**Loading law for SiO₂ on aluminium walls: margin comments**

$$\frac1R=\frac{\nu N\,(L+kA)}{kG}$$

**At "well mixed".** A remote NF₃ plasma supplies $G$ F atoms per second, whatever the film area $A$. One density $n$ fills the chamber. Pumping and first-order wall recombination remove $Ln$ atoms per second, and the film consumes $kn$ per unit area. In the steady state $G=(L+kA)n$.

**At "$\nu N$".** For SiO₂ + 4F → SiF₄ + O₂, $\nu=4$. Removing thickness at rate $R$ consumes $\nu NR$ atoms per unit area and time, so $\nu NR=kn$. Inserting $n$ gives the law. The formula-unit density is assumed to be $N=$ 2.2 × 10²⁸ m⁻³.

**At "$L$ is constant".** The film covers part of the wall, so $L$ stays constant if recombination has the same velocity on oxide and on aluminium. This is the premise below.

**Problem.** These readings are made for the exercise and rounded as data are:

| $A$ (m²) | $R$ (nm/s) |
|---|---|
| 0.1 | 3.81 |
| 0.2 | 3.22 |
| 0.4 | 2.54 |
| 0.8 | 1.74 |

Each $R$ has an independent standard error $\sigma=$ 0.03 nm/s. Without film, the F density is $n_0=$ 4.1 × 10²⁰ m⁻³, with independent standard error 2 × 10¹⁹ m⁻³. Areas are taken as exact. Find $G$, $L$ and $k$.

**At "linear in $A$".** Write $y=1/R=a+bA$, with

$$a=\frac{\nu NL}{kG},\qquad b=\frac{\nu N}{G}.$$

Multiplying $L$ and $k$ by a common factor changes neither coefficient. The rates therefore yield $G$ and $L/k=a/b$, but not $k$ alone. The density supplies the missing equation, $G=Ln_0$:

$$G=\frac{\nu N}{b},\qquad L=\frac{\nu N}{bn_0},\qquad k=\frac{\nu N}{an_0}.$$

**At "fit a line".** Since $\delta y=-\delta R/R^2$, the weights are $w_i=R_i^4/\sigma^2$. With $S_j=\sum w_iA_i^j$, $T_j=\sum w_iA_i^jy_i$ and $D=S_0S_2-S_1^2$, least squares gives

$$a=\frac{S_2T_0-S_1T_1}{D},\qquad b=\frac{S_0T_1-S_1T_0}{D}.$$

Here $a=$ 0.219 s/nm and $b=$ 0.444 s/(nm m²). The weighted sum of squared residuals is 1.5, below the 2 expected for four readings and two fitted coefficients.

$A$ runs along the horizontal axis of the plot, which shows $1/R$ for the four readings and the line $a+bA$, with $a$ and $b$ fixed at their fitted values of 0.219 s/nm and 0.444 s/(nm m²). The readings lie close to the line, which meets $A=0$ at the intercept $a$.

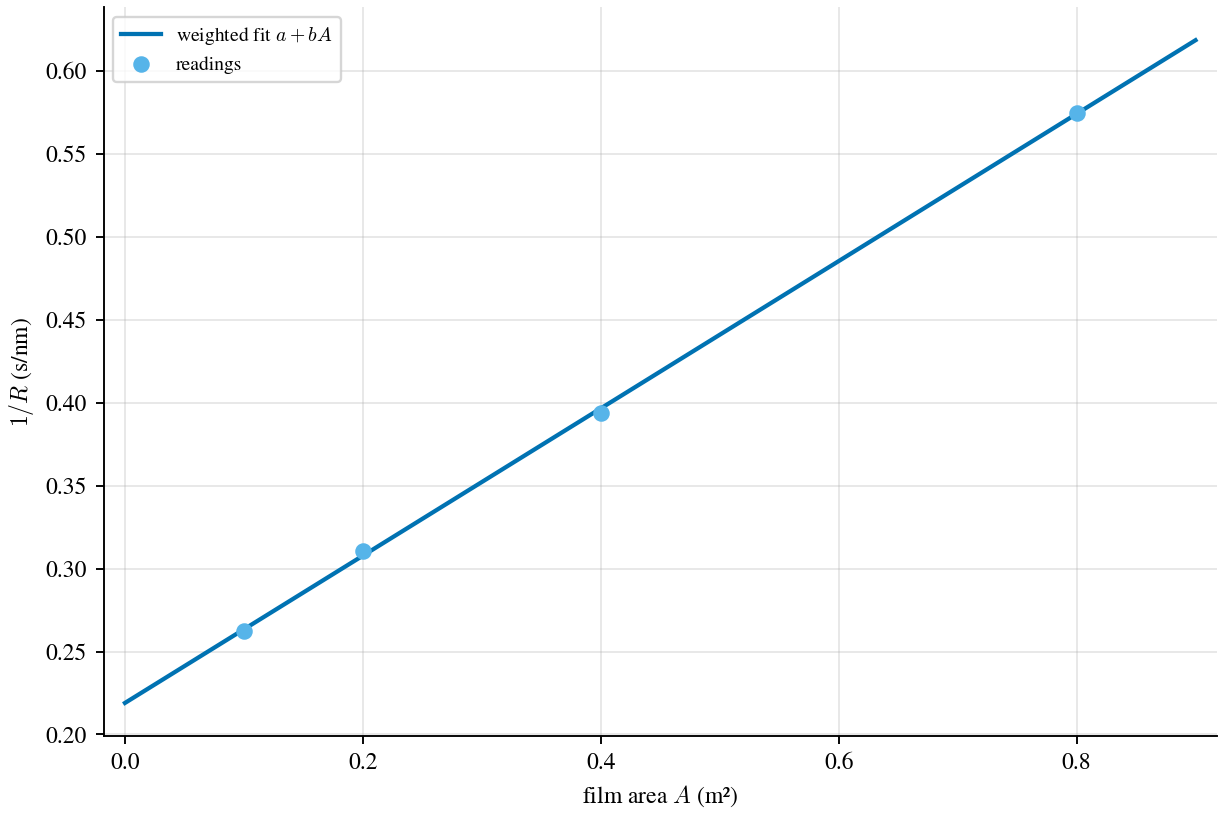

**At "error bars".** To first order, with the weights held fixed,

$$\sigma_a^2=\frac{S_2}{D},\quad \sigma_b^2=\frac{S_0}{D},\quad \operatorname{cov}(a,b)=-\frac{S_1}{D}.$$

The relative variances of $G$, $L$ and $k$ are

$$\frac{\sigma_b^2}{b^2},\qquad \frac{\sigma_b^2}{b^2}+\frac{\sigma_{n_0}^2}{n_0^2},\qquad \frac{\sigma_a^2}{a^2}+\frac{\sigma_{n_0}^2}{n_0^2}.$$

For the ratio $a/b$ the covariance enters with a minus sign. Being negative, it enlarges the error:

$$\left(\frac{\sigma_{L/k}}{L/k}\right)^2=\frac1D\left(\frac{S_2}{a^2}+\frac{S_0}{b^2}+\frac{2S_1}{ab}\right).$$

**Answer.**

| Quantity | Value | Relative standard error |
|---|---|---|
| $G$ | 1.98 × 10²⁰ s⁻¹ | 2.6 % |
| $L$ | 0.484 m³/s | 5.5 % |
| $k$ | 0.980 m/s | 5.0 % |
| $L/k$ | 0.494 m² | 3.6 % |

These errors exclude that of the assumed $N$. $G$, $L$ and $k$ scale with $N$, while $L/k$ is independent of it.

**At "the wall is inert to coverage".** Suppose recombination is faster on aluminium than on oxide by a velocity $\delta<k$. Then $L=L_0-\delta A$, and the slope becomes $\nu N(k-\delta)/(kG)$. The line stays straight, but the inferred $G$ and $L$ are too large by the factor $1/(1-\delta/k)$. The inferred $k$, which rests on the intercept, is unchanged.